A duct joins port 1, of area A₁, to port 2, of area A₂. Let W₁₂ be the probability that a molecule entering at port 1 leaves at port 2, and W₂₁ that of the opposite passage. The reciprocity relation

A₁W₁₂ = A₂W₂₁   (1)

follows from three premises. The flow is free-molecular, with straight flights between wall collisions. The walls are at rest at one temperature T, neither keep nor supply gas, and scatter with detailed balance. The molecules arriving at each port come from a gas at rest at that temperature. Below, the first two premises are kept and the third is dropped.

Where the premise enters

For molecules of mass m and velocity v, put v₀ = √(2kT/m), with k Boltzmann's constant. The Maxwell distribution is f₀(v) = exp(−|v|²/v₀²)/(√π v₀)³. Let θ be the angle between v and the inward normal of a port, and μ = cos θ. Gas of number density n delivers n|v|μf₀ d³v molecules per unit area and time, in total J₀ = nv₀/(2√π).

If K is the probability density for scattering from v to v′, and ⊥ marks the component normal to the wall, detailed balance reads

|v⊥| f₀(v) K(v → v′) = |v′⊥| f₀(v′) K(−v′ → −v).   (2)

Predict: what does (2) imply for a path with many collisions?

Free flight preserves the velocity and the flow along a bundle of rays. Applying (2) at each collision therefore shows that a path and its reverse carry equal equilibrium flows. Summing over all paths between the ports gives J₀A₁W₁₂ = J₀A₂W₂₁, which is (1).

The third premise entered in this sum. The duct fixes the chance τ that a molecule with a given entry point and velocity gets through, and W₁₂ is the average of τ over the arriving flux. The sum produces that average with the particular weight |v|μf₀.

The first correction

Let the arrivals at port 1 have a Maxwell distribution at T that drifts with speed u along the local inward normal. Port 2 is supplied as before, so W₂₁ is unchanged. With c = |v|/v₀ and s = u/v₀, the weight per dc dμ becomes proportional to

c³μ exp(−c² + 2scμ − s²) = c³μ exp(−c²) [1 + 2scμ + O(s²)].   (3)

Assume also that τ is independent of the molecular speed.

Predict: drift brings more molecules to the port. Is that enough to change W₁₂?

It is not, because a common factor cancels from a probability. A change requires that the factor in brackets have different averages over arriving and transmitted molecules. At s = 0 both groups have the mean c = 3√π/4. The mean μ is 2/3 for the arrivals; call it μₜ for those transmitted.

To first order the arriving flow is thus multiplied by 1 + √π s, and the transmitted flow by 1 + (3√π/2)μₜs. Dividing gives

Q ≡ A₁W₁₂/(A₂W₂₁) = 1 + √π s (3μₜ/2 − 1) + O(s²).   (4)

Since μₜ ≤ 1, the first-order correction cannot exceed √π s/2.

A funnel

Model the inlet of a leak detector as a cone with mirror-reflecting walls. Mirror reflection is reversible and preserves |v| and |v⊥|, so it obeys (2). Take as ports two spherical caps centred on the apex, at distances ρ₁ > ρ₂, with rim radii r₁ and r₂. Then A₂/A₁ = (ρ₂/ρ₁)² = (r₂/r₁)², and the drift points at the apex.

Predict: which molecules reach the narrow port?

The wall normal is perpendicular to the line from the apex. Reflection therefore preserves the radial velocity and the magnitude of the angular momentum about the apex. A molecule entering at port 1 turns back at the distance ρ₁ sin θ unless it meets port 2 first. It gets through when

μ > a, where a = √(1 − A₂/A₁).

A molecule entering at port 2 keeps moving outward, so W₂₁ = 1. Without drift, W₁₂ = ∫ₐ¹ 2μ dμ = 1 − a² = A₂/A₁, which confirms (1). The transmitted molecules have μₜ = 2(1 − a³)/[3(1 − a²)], and (4) becomes

Q = 1 + √π s a²/(1 + a) + O(s²).   (5)

To find the remainder, integrate (3) without expanding, leaving out the common factor exp(−s²). The arrivals contribute

G(s) = 4∫₀¹ μ dμ ∫₀^∞ c³ exp(−c² + 2scμ) dc = 1 + √π s exp(s²)(1 + erf s).

Rescaling μ by a shows that the rejected molecules, with μ < a, contribute a²G(as). Hence

W₁₂ = 1 − a²G(as)/G(s).   (6)

The size of the correction

Let the process gas for the leak test be helium, with m = 4.0026 amu, at 300 K. Assume r₁ = 20 mm, r₂ = 5 mm and u = 50 m/s. Then v₀ = 1116 m/s, s = 0.0448, a = 0.968 and μₜ = 0.984.

Predict: is the correction near its upper bound or far below it?

It is near, because μₜ is close to 1. Equation (5) gives a correction of 3.78 %, against the bound of 3.97 %. Equation (6) raises W₁₂ from 0.0625 to 0.0649, so Q − 1 = 3.86 %; the higher orders add 0.077 percentage points.

The full correction from (6) bends upward, away from the straight line of (5), when Q − 1 is plotted against the drift speed for helium at 300 K with r₁ = 20 mm and r₂ = 5 mm. At the assumed 50 m/s the two nearly coincide. At higher speeds the full result rises even above √π s/2, which bounds only the first-order term.

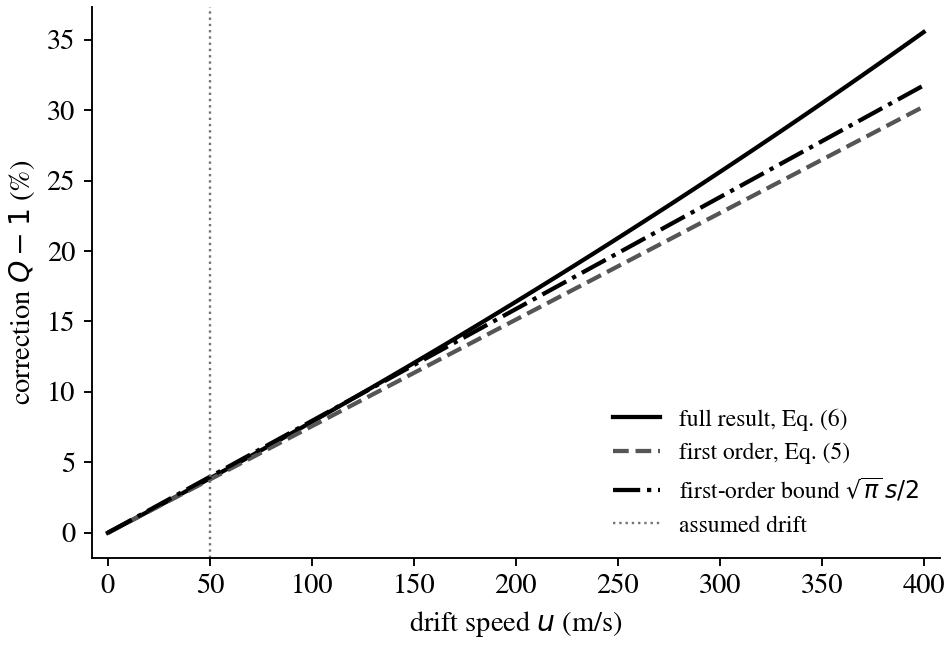

In this model inlet, an arriving helium flow inferred by dividing the transmitted flow by the W₁₂ of (1) is therefore too high by 3.86 %. The first-order correction stays below 1 % for drift speeds under 13.2 m/s.